Oscillator strength of the lowest ¹B₁ state of a model water molecule

Problem

The process gas H₂O is represented by a closed-shell model molecule of assumed C₂ᵥ symmetry. It lies in the yz plane with z along the twofold axis, so x, y and z transform as B₁, B₂ and A₁. Its response is restricted to four pairs p = (i, a), each made of a doubly occupied Kohn–Sham orbital φᵢ and an empty orbital φₐ. The orbitals are real and orthonormal, with energies εᵢ and εₐ. Define

Δ_p = εₐ − εᵢ,  Φ_p(r) = √2 φᵢ(r)φₐ(r),
(d_k)_p = ∫ r_k Φ_p(r) d³r,  k = x, y, z,
K_pq = ∬ Φ_p(r) [e²/(4πε₀|r − r′|) + f_xc(r, r′)] Φ_q(r′) d³r d³r′.

The kernel f_xc is the density derivative of a multiplicative exchange–correlation potential. It is taken to be real, symmetric, independent of frequency and invariant under the point group. Pairs of different symmetry then do not couple, and the dipole vectors have the form d_x = (ℓ₁, ℓ₂, 0, 0), d_y = (0, 0, 0, ℓ₄), d_z = (0, 0, ℓ₃, 0).

The following parameters are all assumed, so the results belong to the model.

Pair 1 (B₁): Δ₁ = 7.0 eV, K₁₁ = 0.4 eV, ℓ₁ = 0.3 Å
Pair 2 (B₁): Δ₂ = 10.0 eV, K₂₂ = 0.5 eV, ℓ₂ = 0.4 Å
Pair 3 (A₁): Δ₃ = 9.0 eV, K₃₃ = 0.5 eV, ℓ₃ = 0.4 Å
Pair 4 (B₂): Δ₄ = 13.0 eV, K₄₄ = 0.5 eV, ℓ₄ = 0.5 Å
Coupling of the B₁ pairs: K₁₂ = 0.2 eV

Find (a) the energy, transition density and oscillator strength of the lowest ¹B₁ state, (b) the strength that the coupling moves between the two B₁ states, and (c) the mean polarisability in a static field and at a photon energy of 5.0 eV.

The electron charge is −e. Use C = ħ²/mₑ = 7.620 eV Å² and e²/(4πε₀) = 14.40 eV Å.

Solution

Note 1. Where the √2 goes.

Apply a weak, spin-independent potential energy δv(r) cos ωt, with E = ħω away from any resonance. Both spins respond alike, so the excitations reached are singlets. Mixing among occupied orbitals leaves the density unchanged. Apart from its unperturbed phase, φᵢ therefore needs the correction Σₐ c_p(t)φₐ, and to first order

iħ dc_p/dt = Δ_p c_p + (w_p/√2) cos ωt.

Here w_p is the integral of Φ_p times the amplitude of the applied plus induced potential. Inserting c_p = [X_p exp(−iωt) + Y_p exp(iωt)]/(2√2) gives

(Δ_p − E)X_p = −w_p,  (Δ_p + E)Y_p = −w_p.

With two electrons per orbital, the density changes by 4 Σ_p φᵢφₐ Re c_p = δρ(r) cos ωt, where

δρ = Σ_p Φ_p (X + Y)_p.

The √2 in Φ_p thus accounts for the spin sum. The induced potential gives w = v + K(X + Y), with v_p = ∫ Φ_p δv d³r.

Note 2. Why a matrix square root appears.

Let Δ be the diagonal matrix of the Δ_p, and set A = Δ + K and B = K. Then

(A − E)X + BY = −v,  BX + (A + E)Y = −v.  (1)

Without v these are the Casida equations. Their difference gives (A − B)(X − Y) = E(X + Y). Using this to remove X − Y from their sum leaves

[(A + B) − E²(A − B)⁻¹](X + Y) = −2v.

Assume that A − B and A + B are positive definite, and define S = (A − B)^(1/2) and Ω = S(A + B)S. The bracket equals S⁻¹(Ω − E²)S⁻¹. The square root has made Ω symmetric, so it has orthonormal eigenvectors Fₙ with positive eigenvalues Eₙ². Inversion gives

X + Y = 2 Σₙ SFₙ (FₙᵀSv)/(E² − Eₙ²).  (2)

Note 3. The residue fixes the normalisation.

The response function is defined by δρ(r) = ∫ χ(r, r′; E) δv(r′) d³r′. With gₙ(r) = Σ_p Φ_p(r)(SFₙ)_p, equation (2) says

χ = Σₙ 2gₙ(r)gₙ(r′)/(E² − Eₙ²).

For a nondegenerate ground state and real wave functions, the Lehmann representation reads

χ = Σₙ ρ₀ₙ(r)ρ₀ₙ(r′) [1/(E − Eₙ) − 1/(E + Eₙ)],  (3)

where ρ₀ₙ is the matrix element of the density operator between the ground state and state n. At a nondegenerate pole E = Eₙ the two residues are gₙ(r)gₙ(r′)/Eₙ and ρ₀ₙ(r)ρ₀ₙ(r′). Equating them gives, up to an overall sign,

ρ₀ₙ = Σ_p Φ_p (Zₙ)_p,  Zₙ = Xₙ + Yₙ = SFₙ/√Eₙ.  (4)

The difference equation of Note 2 then yields Xₙ − Yₙ = √Eₙ S⁻¹Fₙ. The scalar product of these two dimensionless vectors is Xₙ·Xₙ − Yₙ·Yₙ = Fₙ·Fₙ = 1.

Note 4. Why the transition density carries no charge.

Each Φ_p integrates to zero because φᵢ and φₐ are orthogonal. Hence ∫ ρ₀ₙ d³r = 0, even for the totally symmetric A₁ state. The moment ∫ r_k ρ₀ₙ d³r = d_k·Zₙ is consequently independent of the origin.

Note 5. Where the factor 2/3 comes from.

A field of amplitude ℰ along k gives δv = eℰr_k and induces the dipole component −e ∫ r_k δρ d³r. Inserting (3) and dividing by ℰ gives

α_kk = e² Σₙ 2Eₙ (d_k·Zₙ)²/(Eₙ² − E²).

The 2 comes from combining the poles at ±Eₙ, and the mean ᾱ = (α_xx + α_yy + α_zz)/3 supplies the 1/3:

ᾱ(E) = e²C Σₙ fₙ/(Eₙ² − E²),  (5)

fₙ = (2Eₙ/(3C)) Σ_k (d_k·Zₙ)² = (2/(3C)) Σ_k (d_kᵀSFₙ)².  (6)

The oscillator strength fₙ is dimensionless. In its second form, Eₙ has cancelled against the normalisation in (4). In atomic units C = e = 1 and E = ω.

Note 6. Part (a): the B₁ block.

Since S = Δ^(1/2), the elements are

Ω₁₁ = Δ₁(Δ₁ + 2K₁₁) = 54.60 eV²,
Ω₂₂ = Δ₂(Δ₂ + 2K₂₂) = 110.0 eV²,
Ω₁₂ = 2K₁₂√(Δ₁Δ₂) = 3.347 eV².

The eigenvalues (Ω₁₁ + Ω₂₂)/2 ∓ √[(Ω₂₂ − Ω₁₁)²/4 + Ω₁₂²] give E₁ = 7.376 eV and E₂ = 10.50 eV, with states labelled by their dominant pair. The eigenvectors are F₁ = (cos θ, −sin θ) and F₂ = (sin θ, cos θ), where tan 2θ = 2Ω₁₂/(Ω₂₂ − Ω₁₁), so θ = 0.0601 rad. Equation (4) gives

ρ₀₁ = √(Δ₁/E₁) cos θ Φ₁ − √(Δ₂/E₁) sin θ Φ₂ = 0.9724 Φ₁ − 0.0700 Φ₂.

Its moment points along x, perpendicular to the molecular plane:

d_x·Z₁ = 0.2917 Å − 0.0280 Å = 0.2638 Å.

By (6),

f₁ = 2 × 7.376 eV × (0.2638 Å)²/(3 × 7.620 eV Å²) = 0.0449.

Z₁ is not a unit vector: Z₁·Z₁ = 0.951. Rescaling it to unit length would wrongly multiply f₁ by 1.05.

Note 7. Part (b): coupling moves strength and conserves its sum.

Completeness, Σₙ FₙFₙᵀ = 1, turns (6) into

Σₙ fₙ = (2/(3C)) Σ_k d_kᵀ(A − B)d_k = Σ_p f_p⁰,  f_p⁰ = 2Δ_p ℓ_p²/(3C).

K has dropped out, and the same argument holds within each symmetry block. The uncoupled B₁ strengths are f₁⁰ = 0.0551 and f₂⁰ = 0.1400, and the coupled ones are f₁ = 0.0449 and f₂ = 0.1502. A strength of 0.0102 has passed to the upper state.

Pair 2 has a weight sin²θ of 0.36 % in F₁, yet f₁ falls by 19 %. The amplitudes add before they are squared, so the ratio

f₁/f₁⁰ = [cos θ − (ℓ₂/ℓ₁)√(Δ₂/Δ₁) sin θ]²

contains a term linear in θ, whereas the weight begins at θ².

The ratio f₁/f₁⁰ is plotted against the coupling K₁₂, with all other parameters held at their assumed values, together with the weight cos²θ of pair 1 in F₁. The weight stays close to one over the whole range, while the strength changes almost linearly: the lowest ¹B₁ state gains strength for negative K₁₂ and loses it for positive K₁₂. At the assumed K₁₂ = 0.2 eV the ratio is 0.814, although the weight is still 0.996.

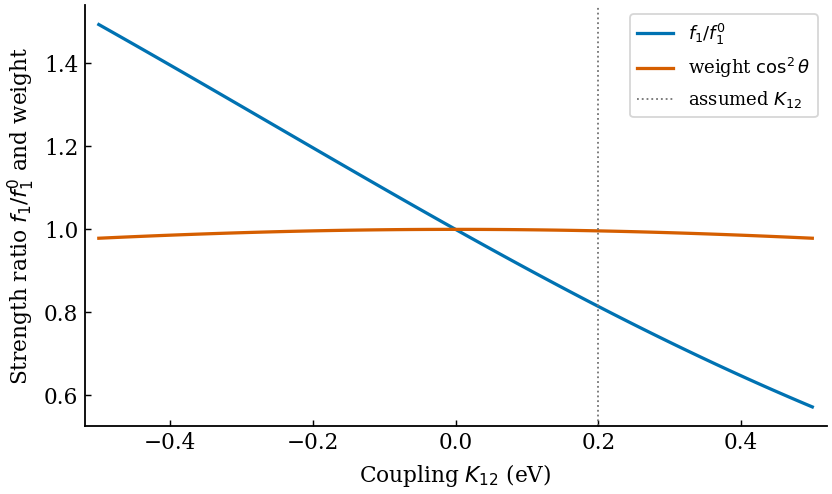

Note 8. Part (c): summing the poles.

A block with one pair has Eₙ² = Δₙ(Δₙ + 2Kₙₙ) and, by Note 7, keeps its uncoupled strength. Thus E₃ = 9.487 eV with f₃ = 0.126, and E₄ = 13.49 eV with f₄ = 0.284.

Dividing (5) by 4πε₀ gives a volume, with the prefactor e²C/(4πε₀) = 109.7 eV² Å³. The contributions of states 1 to 4, in that order, are as follows.

Static field:
ᾱ/(4πε₀) = (0.0905 + 0.1496 + 0.1536 + 0.1714) Å³ = 0.565 Å³.

At E = 5.0 eV:
ᾱ/(4πε₀) = (0.1675 + 0.1934 + 0.2127 + 0.1987) Å³ = 0.772 Å³.

Below the first pole each static term is multiplied by Eₙ²/(Eₙ² − E²), which is largest for the lowest state. The share of the lowest ¹B₁ state in the polarisability of the four-pair model therefore rises from 16.0 % to 21.7 %.